## The question and its conventions

**Student:** A capacitance sweep on Al₂O₃/n-GaN moves the Fermi level at the interface far down the gap. Why does it not empty every interface state that ends up above the Fermi level?

**Lecturer:** Because emptying takes time. Let $E$ be the level of a state, $E_c$ the conduction-band edge at the interface, and $t_m$ the duration of the sweep from accumulation into depletion. The claim is that the states that emit thermally within $t_m$ satisfy

$$E_c-E\le kT\ln(\sigma_n v_{th}N_c t_m),$$

where $\sigma_n$ is the electron capture cross section, $v_{th}$ the mean thermal speed and $N_c$ the effective density of conduction states. The logarithm must be positive for such a window to exist.

**Student:** "Within $t_m$" is vague for a random event.

**Lecturer:** So we fix it: a state counts as emitting within $t_m$ if its mean emission time is at most $t_m$. Three more conventions:

- $E$ is the Fermi-level position at which the state is half filled, so any degeneracy factor is contained in $E$.
- The conduction band is parabolic and isotropic with mass $m$, and its electrons are nondegenerate. Then $N_c=2(2\pi mkT/h^2)^{3/2}$ and $v_{th}=\sqrt{8kT/\pi m}$.
- $\sigma_n$ is defined by the capture rate of an empty state, $\sigma_n v_{th}n$, where $n$ is the electron density in GaN at the interface.

## First derivation: balancing capture and emission

**Lecturer:** Let $f$ be the probability that the state is filled and $e_n$ its emission rate. Exchange with the conduction band alone gives

$$\frac{df}{dt}=\sigma_n v_{th}n(1-f)-e_n f.$$

In equilibrium at Fermi level $E_F$, detailed balance makes the two terms equal:

$$e_n=\sigma_n v_{th}n\,\frac{1-f_0}{f_0}.$$

The equilibrium density and occupancy are

$$n=N_c e^{-(E_c-E_F)/kT},\qquad \frac{1-f_0}{f_0}=e^{(E-E_F)/kT}.$$

In the product, $E_F$ cancels:

$$e_n=\sigma_n v_{th}N_c\,e^{-(E_c-E)/kT}.$$

**Student:** You derived that in equilibrium. A sweep into depletion is not equilibrium.

**Lecturer:** The step needs a premise: $e_n$ belongs to the filled state and the lattice at temperature $T$, and the bias does not alter it. Now start with a filled state and remove the electrons, $n=0$. The rate equation gives $f=e^{-e_nt}$. The probability of emission between $t$ and $t+dt$ is $e_nf\,dt$, so the mean emission time is

$$\tau=\int_0^\infty t\,e_n e^{-e_nt}\,dt=\frac1{e_n}.$$

The condition $\tau\le t_m$ reads

$$e^{(E_c-E)/kT}\le\sigma_n v_{th}N_ct_m,$$

and its logarithm is the claimed result.

**Student:** During a real ramp $n$ does not vanish at once.

**Lecturer:** Then capture works against emptying. The rate equation gives

$$\frac{d}{dt}\left(f e^{e_nt}\right)=\sigma_n v_{th}n(1-f)e^{e_nt}\ge0,$$

so $f(t_m)\ge e^{-e_nt_m}$ for a state that starts filled. Any state deeper than the boundary therefore keeps its electron with a probability above $1/e$, whatever the shape of the ramp.

## Second derivation: counting electrons that leave

**Student:** Can you get this without balancing capture against emission?

**Lecturer:** Yes, by counting phase space. Draw a hemisphere of radius $r$ around the state on the GaN side, with area $A=2\pi r^2$. Emission means crossing it outward.

Compare two configurations with the same number of electrons: the state filled, or the state empty with its electron at the hemisphere with momentum $\mathbf p$. With two spin directions, the canonical weight of the second relative to the first is

$$\frac{2\,d^3r\,d^3p}{h^3}\,\exp\left[-\frac{E_c-E+p^2/2m}{kT}\right].$$

Let $p_z$ be the momentum component along the local outward normal. Multiplying by the normal speed $p_z/m$ and integrating over $p_z>0$ gives the outward crossings per unit time and filled state:

$$e_n=A\,e^{-(E_c-E)/kT}\,\frac{2}{h^3}\int_{p_z>0}\frac{p_z}{m}e^{-p^2/2mkT}d^3p.$$

The two transverse integrals give $2\pi mkT$ and the normal one gives $kT$. Hence

$$e_n=A\,\frac{4\pi m(kT)^2}{h^3}\,e^{-(E_c-E)/kT}.$$

**Student:** There is no cross section in that formula.

**Lecturer:** It is hidden in the area. A Maxwellian gas of density $n$ strikes a surface at the rate $nv_{th}/4$ per unit area. If every inward crossing of the hemisphere is a capture, then $\sigma_nv_{th}n=Anv_{th}/4$, so $A=4\sigma_n$. The definitions of $N_c$ and $v_{th}$ also give

$$\frac{N_cv_{th}}4=\frac{4\pi m(kT)^2}{h^3}.$$

Together these yield $e_n=\sigma_nv_{th}N_ce^{-(E_c-E)/kT}$.

For the mean time, imagine $M$ filled states, each refilled as soon as it empties. Electrons leave at the rate $Me_n$. In a steady state the number present equals the throughput times the mean stay, $M=(Me_n)\tau$, so $\tau=1/e_n$. Setting $\tau\le t_m$ again gives

$$E_c-E\le kT\ln(\sigma_nv_{th}N_ct_m).$$

**Student:** Is this not the first derivation in disguise?

**Lecturer:** Both rest on thermal equilibrium statistics. The first obtains $e_n$ from the Fermi occupancy and the equality of two opposing rates. The second computes the outward flux directly, and capture serves there to express the area through $\sigma_n$.

## What each route assumes

**Student:** Then list what I must accept for each.

**Lecturer:** Both routes take the band and the nondegenerate electrons described above, a constant temperature, and a state that exchanges electrons with the conduction band alone. Holes, light and tunnelling are excluded by premise. The state starts filled, and its level and cross section stay constant during the sweep.

| Route | Further premises |
|---|---|
| Balance of rates | Detailed balance holds for this capture and emission pair; the emission rate found in equilibrium carries over to depletion. No shape of the capturing region is needed. |
| Outward counting | Electron motion at the hemisphere is classical; $E_c$ is constant over it; outgoing electrons have the thermal momentum distribution; each outward crossing completes one emission, and each inward crossing one capture. |

## How much of the gap is covered

**Student:** Put numbers in. A logarithm could still reach midgap.

**Lecturer:** Take 300 K and a sweep of 100 s. For a model n-GaN, assume an electron mass of 0.2 free-electron masses and a cross section of 10⁻¹⁶ cm². Then $N_c$ is 2.24 × 10¹⁸ cm⁻³, $v_{th}$ is 2.41 × 10⁷ cm/s, and the prefactor $\sigma_nv_{th}N_c$ is 5.40 × 10⁹ s⁻¹. The window reaches 0.698 eV below $E_c$.

The compiled gap of GaN at 300 K is 3.44 eV (Wing 2021). In this model the window covers 20.3 percent of it, counted from the top. A midgap state would have a mean emission time of 1.45 × 10¹⁹ s.

**Student:** You assumed the cross section.

**Lecturer:** It enters through the logarithm. Each factor of ten in $\sigma_n$ or $t_m$ moves the boundary by $kT\ln10$, which is 59.5 meV here. With two further assumed cross sections and a second sweep time, the depths are:

| $\sigma_n$ (cm²) | Depth for 1 s (eV) | Depth for 100 s (eV) |
|---|---|---|
| 10⁻¹⁸ | 0.460 | 0.579 |
| 10⁻¹⁶ | 0.579 | 0.698 |
| 10⁻¹⁴ | 0.698 | 0.817 |

Every entry is less than half the gap.

**Student:** The capacitance is measured at 1 MHz. Should $t_m$ not be a microsecond?

**Lecturer:** The sweep and the ac signal ask different questions. The sweep asks whether a state can empty while the bias moves. The ac signal asks whether its occupancy can follow a small oscillation. For a modulation $\delta n\,e^{i\omega t}$, linearising the rate equation gives

$$\delta f=\frac{\sigma_nv_{th}(1-f)\,\delta n}{\sigma_nv_{th}n+e_n+i\omega}.$$

At $E_F=E$ the two rates in the denominator are equal, and the amplitude has dropped by $\sqrt2$ from its low-frequency value when $\omega=2e_n$. That corner lies at

$$E_c-E=kT\ln\frac{2\sigma_nv_{th}N_c}{\omega},$$

or 0.193 eV in the model. Half-filled states between this depth and the sweep boundary lag behind the ac signal, yet they can empty during the sweep.

## Why deeper states look like fixed charge

**Student:** Is the boundary sharp enough to call the rest fixed?

**Lecturer:** With $n=0$, a state at a distance $\delta$ below the boundary has emitted with probability

$$P=1-\exp\left(-e^{-\delta/kT}\right).$$

$P$ falls from 90 to 10 percent over an energy of 79.7 meV. At $\delta$ = 0.2 eV it is 4.37 × 10⁻⁴. States that deep keep the charge they had in accumulation.

How abruptly does emptying stop with depth, and does the cross section change that? The plot shows $P$ against $E_c-E$ for the three cross sections of the table, with $n=0$ for 100 s at 300 K and an electron mass of 0.2 free-electron masses. Each hundredfold increase in $\sigma_n$ moves the fall deeper by 0.119 eV and leaves its shape unchanged.

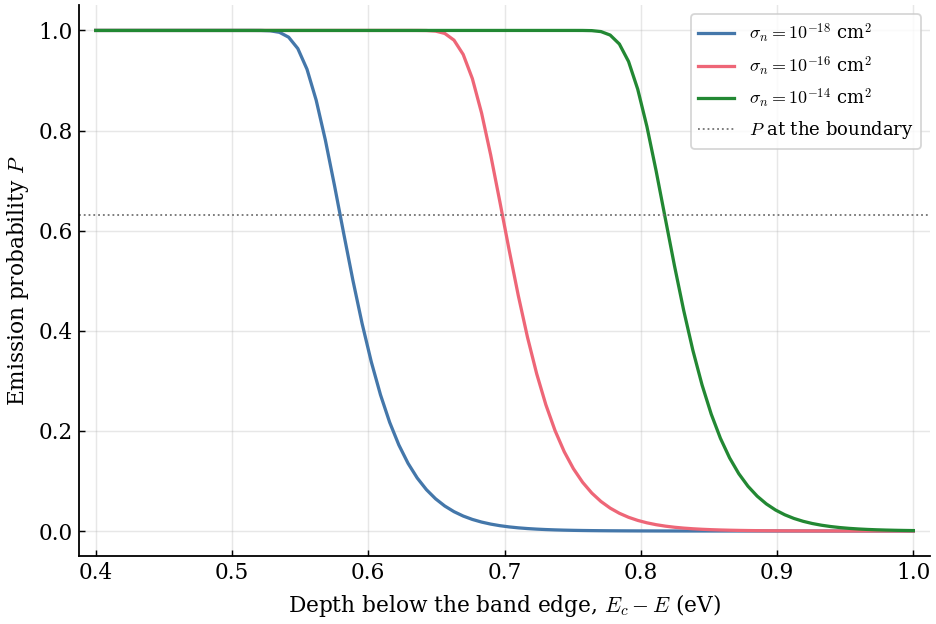

**Student:** And how does the capacitance curve show that?

**Lecturer:** Let $\psi_s$ be the potential at the GaN surface relative to the bulk, $Q_s$ the GaN charge and $Q_{it}$ the interface-state charge, both per area, and $C_{ox}$ the oxide capacitance per area. Gauss's law gives

$$V_G=V_0+\psi_s-\frac{Q_s(\psi_s)+Q_{it}}{C_{ox}},$$

where $V_0$ collects the terms that do not depend on bias. Consider biases at which the interface states do not follow the ac signal. The measured capacitance is then set by $\psi_s$ through the depletion width. If $N_r$ electrons per area stay trapped instead of leaving, the gate voltage at a given capacitance is higher by

$$\Delta V_G=\frac{qN_r}{C_{ox}}.$$

This shift is the same at every such bias, so the curve is translated without being stretched. States inside the window change $Q_{it}$ during the sweep, and that change stretches the curve.

For a model oxide 20 nm thick, with an assumed dielectric constant of 9 and an assumed retained density of 10¹² cm⁻², the shift is 0.402 V. Its constancy along the sweep makes the deep states indistinguishable, in this measurement, from a fixed sheet of charge at the interface.